# Where to count the switches in the noise spectrum

Hi Nomvula,

Take the switching rate from the far tail of your spectrum, where density times frequency squared stays constant, and not from the plateau. Up there the link between different jumps has vanished, and the spectrum simply counts them.

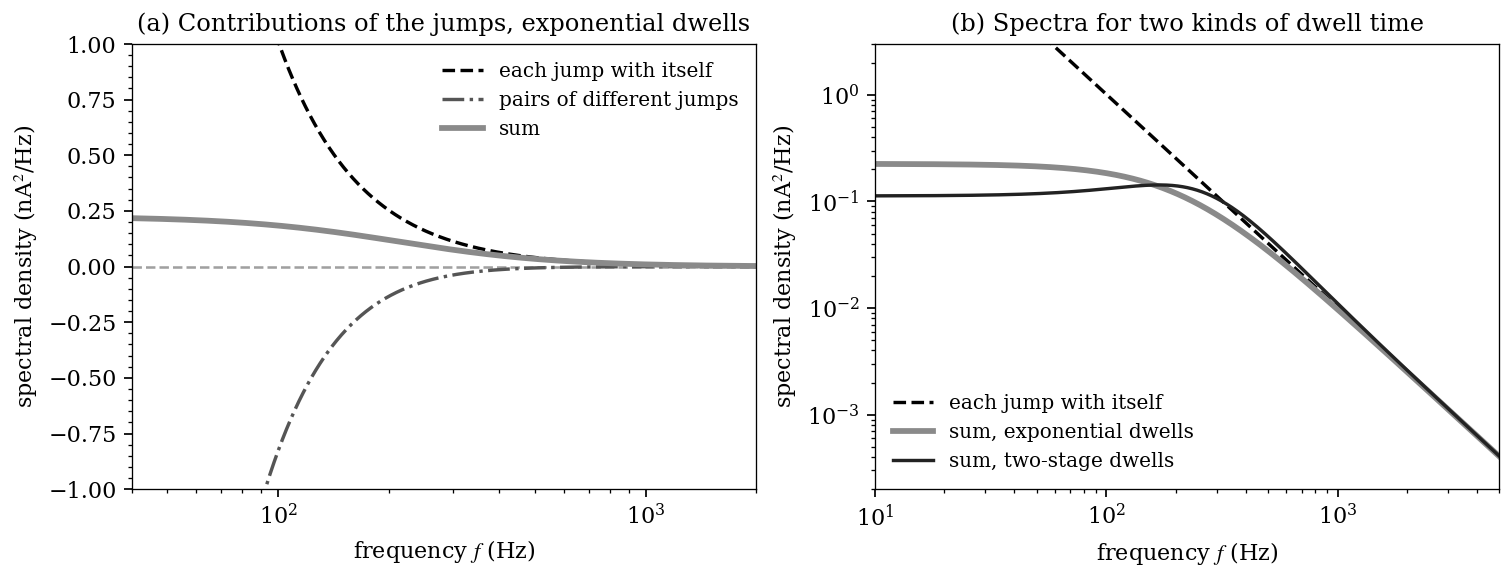

The curves are calculated for a current that jumps by 20 nA, with mean dwells of 3 ms (high) and 1 ms (low). Each jump on its own contributes a $1/f^2$ spectrum, the dashed line. Every up-jump is followed by a down-jump, though, and a slow oscillation barely changes phase between them, so they nearly cancel. Read the dash-dotted curve in (a) at 100 Hz, where the dashed one leaves the frame at the top: most of that 1.0 nA²/Hz is taken away again. The plateau is what survives.

How much survives depends on how irregular the dwells are. Both solid curves in (b) have the same step and the same mean dwells, hence the same switching rate. Compare their left ends: a rate inferred from that height would depend on which dwell distribution you assumed.

At high frequency, the spread in dwell times scrambles the phase from one jump to the next. The pair terms average out for both distributions, leaving

$$\nu=\frac{(2\pi f)^2\,S}{2\,\Delta I^2},$$

with $\nu$ the switches per second, $S$ the spectral density and $\Delta I$ the step. At 5 kHz and 20 nA this is $1.23\times10^6$ times $S$ in nA²/Hz. Put in the height at the right edge of (b) and you should land near 500 per second, which is two switches per 4 ms cycle.

Don't start at the first contact with the dashed line. The thin black curve crosses it just above 300 Hz, where the pair terms pass through zero, and then runs above it. Wait until the curves stay together, here above about 2 kHz. Dwells ten times shorter would move that to 20 kHz.

The calculation has no background noise, so in your data stop before the noise floor flattens the tail.

Best,
Tomasz